# Leading picture-change correction to a local property operator

## Statement

Hartree atomic units are used, with $c=1/\alpha$ and $\mathbf p=-i\nabla$. The Pauli matrices are $\boldsymbol\sigma$, and repeated Cartesian indices are summed. One electron with potential energy $V(\mathbf r)$ obeys the Dirac equation with the rest energy removed,

$$V\psi_L+c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_S=E\psi_L,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L+(V-2c^2)\psi_S=E\psi_S. \tag{1}$$

The four-component state $\psi=(\psi_L,\psi_S)$ is represented by a two-component function $\phi$ of the same norm through $\psi_L=R\phi$ and $\psi_S=X\psi_L$. The renormalisation operator $R$ is chosen Hermitian and positive.

The premises are these:

1. The property is a real function $q(\mathbf r)$, independent of $c$, that multiplies all four components alike. The nuclei are fixed and there is no vector potential.
2. The functions $V$ and $q$ are smooth. The states are bound electronic states that decay fast enough for surface terms to vanish.
3. The symbol $O(c^{-n})$ refers to the formal expansion in $1/c$ at fixed $V$ and $q$, with $E$ and $\mathbf p$ of order $c^0$. A singular $V$ or $q$ is treated as a limit of smooth functions, taken in each coefficient after the expansion.

**Result.** The operator $\tilde q$ that satisfies $\langle\phi|\tilde q|\phi'\rangle=\langle\psi|q|\psi'\rangle$ is

$$\boxed{\tilde q=q+\frac{1}{8c^2}(\nabla^2q)+\frac{1}{4c^2}\,\boldsymbol\sigma\cdot\big[(\nabla q)\times\mathbf p\big]+O(c^{-4})} \tag{2}$$

The first correction is the scalar term and the second is the spin–orbit term. Equation (2) also holds for the second-order Douglas–Kroll–Hess transformation (DKH2).

The *picture-change error* is the error made by using the untransformed operator with the two-component function:

$$\Delta=\langle\phi|q|\phi\rangle-\langle\phi|\tilde q|\phi\rangle .$$

It has three properties.

- It is of order $c^{-2}$, like the relativistic effect on the property itself.
- For a uniform electric field it has no scalar part at this order.
- For an operator peaked at a nucleus its scalar part is set by the curvature of the density there. For a $1s$ state of a point nucleus of charge $Z$ and a probe of width $a\ll1/Z$, the $c^{-2}$ term of the relative error grows as $Z/(c^2a)$.

## Proof

### Step 1. The small component

The second of equations (1) gives

$$\psi_S=\frac{1}{2c}\left(1+\frac{E-V}{2c^2}\right)^{-1}\boldsymbol\sigma\cdot\mathbf p\,\psi_L .$$

By premise 3 the bracket is $1+O(c^{-2})$, so

$$X=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}+O(c^{-3}). \tag{3}$$

The leading term depends neither on the state nor on $V$.

### Step 2. The renormalisation

The norm of the four-component state is

$$\langle\psi|\psi\rangle=\langle\phi|R\,(1+X^\dagger X)\,R|\phi\rangle .$$

It equals $\langle\phi|\phi\rangle$ for $R=(1+X^\dagger X)^{-1/2}$. The Pauli matrices obey $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$, and the components of $\mathbf p$ commute, so $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$. Hence $X^\dagger X=p^2/4c^2+O(c^{-4})$, and the binomial series gives

$$R=1-\frac{p^2}{8c^2}+O(c^{-4}). \tag{4}$$

### Step 3. The transformed operator

By premise 1, $q$ does not couple the large and small components:

$$\langle\psi|q|\psi'\rangle=\langle\psi_L|q|\psi_L'\rangle+\langle\psi_S|q|\psi_S'\rangle .$$

Therefore $\tilde q=R\,(q+X^\dagger qX)\,R$. Inserting (3) and (4) yields

$$\tilde q=q+\frac{1}{4c^2}(\boldsymbol\sigma\cdot\mathbf p)\,q\,(\boldsymbol\sigma\cdot\mathbf p)-\frac{1}{8c^2}\big(p^2q+qp^2\big)+O(c^{-4}). \tag{5}$$

The second term comes from the small component and the third from the renormalisation of the large one.

### Step 4. Reduction to derivatives of the property

The product rule for the Pauli matrices splits the second term:

$$(\boldsymbol\sigma\cdot\mathbf p)\,q\,(\boldsymbol\sigma\cdot\mathbf p)=p_i\,q\,p_i+i\epsilon_{ijk}\sigma_k\,p_i\,q\,p_j .$$

In the last part write $p_iq=qp_i-i(\partial_iq)$. The piece containing $qp_ip_j$ is symmetric in $i$ and $j$ and vanishes against $\epsilon_{ijk}$. In the other piece $i(-i)=1$, so

$$(\boldsymbol\sigma\cdot\mathbf p)\,q\,(\boldsymbol\sigma\cdot\mathbf p)=p_i\,q\,p_i+\boldsymbol\sigma\cdot\big[(\nabla q)\times\mathbf p\big]. \tag{6}$$

The spin-free terms of (5) now form a double commutator. Using $[p_i,f]=-i(\partial_if)$ twice,

$$2p_i\,q\,p_i-p^2q-qp^2=-\big[p_i,[p_i,q]\big]=(\nabla^2q). \tag{7}$$

Substituting (6) and (7) in (5) proves (2).

### Step 5. The Hamiltonian and the energy derivative

The same map turns the Dirac Hamiltonian into

$$H=\tilde V+R\,\big(c\,\boldsymbol\sigma\cdot\mathbf p\,X+cX^\dagger\boldsymbol\sigma\cdot\mathbf p-2c^2X^\dagger X\big)\,R ,$$

where $\tilde V$ is (2) with $q=V$. Put $Y=X-\boldsymbol\sigma\cdot\mathbf p/2c$. Completing the square makes the bracket $p^2/2-2c^2Y^\dagger Y$, and by (3) its last term is $O(c^{-4})$. With (4),

$$H=\frac{p^2}{2}+V-\frac{p^4}{8c^2}+\frac{(\nabla^2V)}{8c^2}+\frac{\boldsymbol\sigma\cdot[(\nabla V)\times\mathbf p]}{4c^2}+O(c^{-4}). \tag{8}$$

Replace $V$ by $V+\lambda q$ before the transformation. Equation (8) is linear in the potential, so $\partial H/\partial\lambda=\tilde q$ through order $c^{-2}$. For a normalised eigenstate that is differentiable in $\lambda$, the Hellmann–Feynman theorem gives $dE/d\lambda=\langle\phi|\tilde q|\phi\rangle$.

If $\lambda q$ is added after the transformation, the derivative is $\langle\phi|q|\phi\rangle$. Differentiating that energy, analytically or by finite differences, reproduces the error $\Delta$.

### Step 6. DKH2

DKH2 is built from two unitary transformations. The first is the free-particle one, with $E_p=c\sqrt{p^2+c^2}$ and

$$X_p=\frac{c\,\boldsymbol\sigma\cdot\mathbf p}{E_p+c^2},\qquad R_p=\sqrt{\frac{E_p+c^2}{2E_p}} .$$

Since $E_p=c^2+p^2/2-p^4/8c^2+O(c^{-4})$, these operators expand as (3) and (4). The transformation leaves an off-diagonal part of $V$ of order $c^{-1}$.

The second transformation removes that part to first order in $V$. Its generator $W$ is off-diagonal. In momentum space its kernel is, up to sign, the kernel of the off-diagonal part divided by $E_p+E_{p'}$, so $W=O(c^{-3})$.

This changes the lower block of the map from $\phi$ to $\psi$ by $O(c^{-3})$. It changes the upper block by a term of the order of $X_pW$, which is $O(c^{-4})$. Equations (3) and (4) therefore remain valid, and (2) follows as before.

The term of second order in $V$ in the DKH2 Hamiltonian is proportional to the commutator of $W$ with the off-diagonal part of $V$, and is $O(c^{-4})$. The DKH2 Hamiltonian thus equals (8) through order $c^{-2}$.

## Consequences

### Order of the error

Write $\tilde q=q+c^{-2}q_2+\dots$ and expand the normalised eigenfunction of (8) as $\phi=\phi_0+c^{-2}\phi_1+\dots$. Here $\phi_0$ is an eigenfunction of $H_0=p^2/2+V$, and $\langle\cdot\rangle_0$ denotes an average over it. Then

$$\langle\psi|q|\psi\rangle=\langle q\rangle_0+\frac{1}{c^2}\Big(2\,\mathrm{Re}\langle\phi_0|q|\phi_1\rangle+\langle q_2\rangle_0\Big)+O(c^{-4}). \tag{9}$$

The untransformed operator gives the first term in the bracket and misses the second, so $\Delta=-\langle q_2\rangle_0/c^2+O(c^{-4})$. Where the bracket is nonzero, the ratio of $\Delta$ to the relativistic shift tends to a limit independent of $c$.

### Uniform electric field

In a uniform field $\mathbf F$ the electron has the potential energy $q=\mathbf F\cdot\mathbf r$. Its Laplacian vanishes, and

$$\tilde q=\mathbf F\cdot\mathbf r+\frac{1}{4c^2}\,\boldsymbol\sigma\cdot(\mathbf F\times\mathbf p)+O(c^{-4}).$$

There is no scalar term. Moreover $\mathbf p=i[H_0,\mathbf r]$, and $H_0$ commutes with $\boldsymbol\sigma$. The remaining correction is therefore a commutator with $H_0$, whose average in a bound eigenstate of $H_0$ is zero. The dipole moment of such a state has no picture-change error at order $c^{-2}$.

### Operators peaked at a nucleus

With $\rho=\phi_0^\dagger\phi_0$, two integrations by parts turn the scalar part of the error into

$$\Delta_{\rm sc}=-\frac{1}{8c^2}\int q\,\nabla^2\rho\;d^3r .$$

For a $1s$ state of a point nucleus, $\rho\propto e^{-2Zr}$ and $\nabla^2\rho=(4Z^2-4Z/r)\rho$. Take the probe $q\propto e^{-r^2/a^2}$. For $Za\to0$ the mean of $1/r$ with the weight $q\rho$ approaches $2/(\sqrt\pi\,a)$, so

$$\frac{\Delta_{\rm sc}}{\langle q\rangle_0}\simeq\frac{Z}{\sqrt\pi\,c^2a}.$$

The coefficient of $c^{-2}$ grows without bound as the probe contracts onto the nucleus.

## Illustration: field gradient at Au in a model of AuCl

### Model and operator

Consider an Au–Cl unit along $z$, as in the AuCl molecule or at a chlorinated gold contact. The model consists of independent electrons in the Coulomb field of a point nucleus with $Z$ = 79. The bond is represented by an assumed deficit of $n$ = 0.001 electrons in the $2p_{3/2}$ orbitals with $m=\pm3/2$. The occupied subshells are otherwise full, and the charge of the ligand is left out. DKH2 is evaluated through order $c^{-2}$, and all values are those of this model.

The gradient $V_{zz}$ is defined as the traceless part of $\partial^2\Phi/\partial z^2$ at the nucleus, with $\Phi$ the electrostatic potential. For an electron its operator is the limit $a\to0$ of

$$q=\frac{r^2-3z^2}{D^{5/2}},\qquad D=r^2+a^2 .$$

Both $q$ and $\tilde q$ are components of rank-2 tensors, so full subshells contribute nothing by the Wigner–Eckart theorem. The states $m=\pm3/2$ contribute equally by time reversal. Hence $V_{zz}=-n\langle\tilde q\rangle$, with the average taken in the state whose nonrelativistic limit is

$$\phi_0=\sqrt{\frac{Z^5}{64\pi}}\,(x+iy)\,e^{-Zr/2}\begin{pmatrix}1\\0\end{pmatrix}.$$

Its radial probability is $Z^5r^4e^{-Zr}dr/24$. Its angular density is proportional to $\sin^2\theta$, over which $r^2-3z^2$ averages to $2r^2/5$. For $a\to0$ this gives $\langle q\rangle_0=Z^3/60$. The expansion parameter is $\xi=(Z/c)^2$.

### The two picture-change terms

Differentiation gives $\nabla^2q=-35a^2(r^2-3z^2)/D^{9/2}$, whose angular average is $-14a^2r^2/D^{9/2}$.

In the spin–orbit term, $\sigma_x$ and $\sigma_y$ average to zero in the spin-up state. With $s^2=x^2+y^2$, the $z$ component of $(\nabla q)\times\mathbf p$ is $s^{-1}(\partial_sq)L_z$, and $L_z\phi_0=\phi_0$. The factor $s^{-1}\partial_sq=2/D^{5/2}-5(r^2-3z^2)/D^{7/2}$ has the angular average $2a^2/D^{7/2}$.

Both averages vanish at fixed $r>0$ as $a\to0$, but their integrals do not. Put $r=au$. Then $e^{-Zau}\to1$ under the integral by dominated convergence, and

$$\langle\nabla^2q\rangle_0\to-\frac{14Z^5}{24}\int_0^\infty\frac{u^6\,du}{(1+u^2)^{9/2}}=-\frac{Z^5}{12},$$

$$\big\langle\boldsymbol\sigma\cdot[(\nabla q)\times\mathbf p]\big\rangle_0\to\frac{2Z^5}{24}\int_0^\infty\frac{u^4\,du}{(1+u^2)^{7/2}}=\frac{Z^5}{60}.$$

The integrals are $1/7$ and $1/5$, by the substitution $u=\tan\vartheta$. Equation (2) then gives

$$\frac{\langle\tilde q-q\rangle_0}{\langle q\rangle_0}=-\frac58\,\xi+\frac14\,\xi=-\frac38\,\xi. \tag{10}$$

### The untransformed operator

Use $t=Zr$ and measure energies in units of $Z^2$. The radial function is $g=te^{-t/2}$, with $E_0=-1/8$. In this state $\boldsymbol\sigma\cdot\mathbf L=1$, and the contact term $\nabla^2V$ drops out because $g(0)=0$. The perturbation in (8) is therefore $\xi H_1$, with $H_1=-p^4/8+1/(4t^3)$.

Applying $p^2$ to $p^2g=(2/t-1/4)g$, and defining $w=(1/t-\ln t)/4$, one finds

$$\Big(H_1+\frac1{128}\Big)g=-\Big(\frac1{4t^3}+\frac1{4t^2}-\frac1{8t}\Big)g=-(H_0-E_0)\,(wg).$$

This is the first-order perturbation equation, so the normalised function is $\phi=\phi_0[1+\xi(w-\langle w\rangle_0)]$.

The relative change of $\langle\phi|q|\phi\rangle$ is $2\xi$ times the difference between the means of $w$ under the weights $te^{-t}$ and $t^4e^{-t}/24$. The means of $1/t$ are $1$ and $1/4$. Those of $\ln t$ differ by $-(1/2+1/3+1/4)=-13/12$. Thus, through first order in $\xi$,

$$\frac{\langle\phi|q|\phi\rangle}{\langle q\rangle_0}=1+\frac{\xi}{2}\Big(\frac34+\frac{13}{12}\Big)=1+\frac{11}{12}\,\xi. \tag{11}$$

### Four-component check

For a $p_{3/2}$ state, let $P/r$ and $Q/r$ be the large and small radial functions. Equations (1) reduce to

$$P'=\frac{2P}{r}+\Big(2c+\frac{E-V}{c}\Big)Q,\qquad Q'=-\frac{2Q}{r}-\frac{E-V}{c}\,P .$$

With $V=-Z/r$ and $\gamma=\sqrt{4-\xi}$, substitution verifies the nodeless solution

$$P=r^\gamma e^{-Zr/2},\qquad Q=-\frac{Z}{c\,(2+\gamma)}\,P,\qquad E=c^2\Big(\frac\gamma2-1\Big).$$

The two spin-angular functions differ by the unitary factor $\boldsymbol\sigma\cdot\mathbf r/r$ and a phase, so both have the density $\sin^2\theta$. The radial mean of $r^{-3}$ is $Z^3\,\Gamma(2\gamma-2)/\Gamma(2\gamma+1)$. Dividing by its nonrelativistic value $Z^3/24$ gives

$$\frac{\langle\psi|q|\psi\rangle}{\langle q\rangle_0}=\frac{6}{\gamma(\gamma-1)(2\gamma-1)}=1+\frac{13}{24}\,\xi+O(\xi^2). \tag{12}$$

Since $11/12-3/8=13/24$, the sum of (10) and (11) reproduces the four-component coefficient, as (9) requires.

### Values

With $c$ = 137.036, the parameter is $\xi$ = 0.3323. One atomic unit of field gradient is 9.717 × 10²¹ V/m².

| Treatment | Factor | Value of factor | $V_{zz}$ (a.u.) |
|---|---|---|---|
| Nonrelativistic | $1$ | 1 | -8.22 |
| DKH2 through $c^{-2}$, untransformed $q$ | $1+11\xi/12$ | 1.305 | -10.72 |
| With the scalar term of (2) | $1+7\xi/24$ | 1.097 | -9.01 |
| With both terms of (2) | $1+13\xi/24$ | 1.180 | -9.70 |
| Dirac, unexpanded | closed form in (12) | 1.210 | -9.94 |

The untransformed operator overstates the magnitude of the gradient by 1.02 a.u. at order $c^{-2}$. This is 12.5 % of the nonrelativistic value and $9/13$ of the relativistic shift of the same order. The scalar term by itself overcorrects, because the spin–orbit term has the opposite sign. With both terms included, the remaining difference from the unexpanded Dirac value is 3.0 % of the nonrelativistic value, less than a third of the picture-change error that was removed.

The plot below shows the four relativistic factors of the table against the nuclear charge $Z$, for the same $2p_{3/2}$ deficit and $c$ = 137.036, with Au marked. The untransformed operator lies above the Dirac curve and the scalar term alone brings the result below it, both with errors that start as $Z^2$. Only the curve with both terms of (2) follows the Dirac curve at small $Z$, and it falls below by a remainder that starts as $Z^4$.

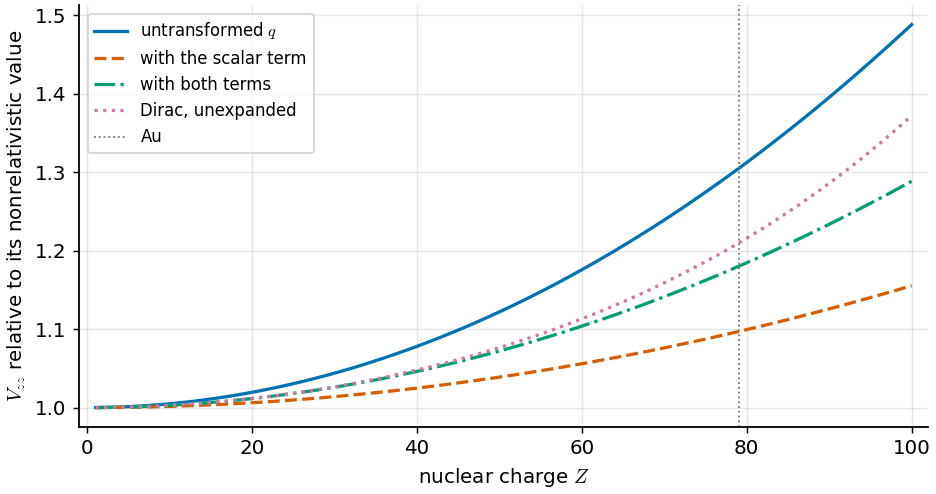

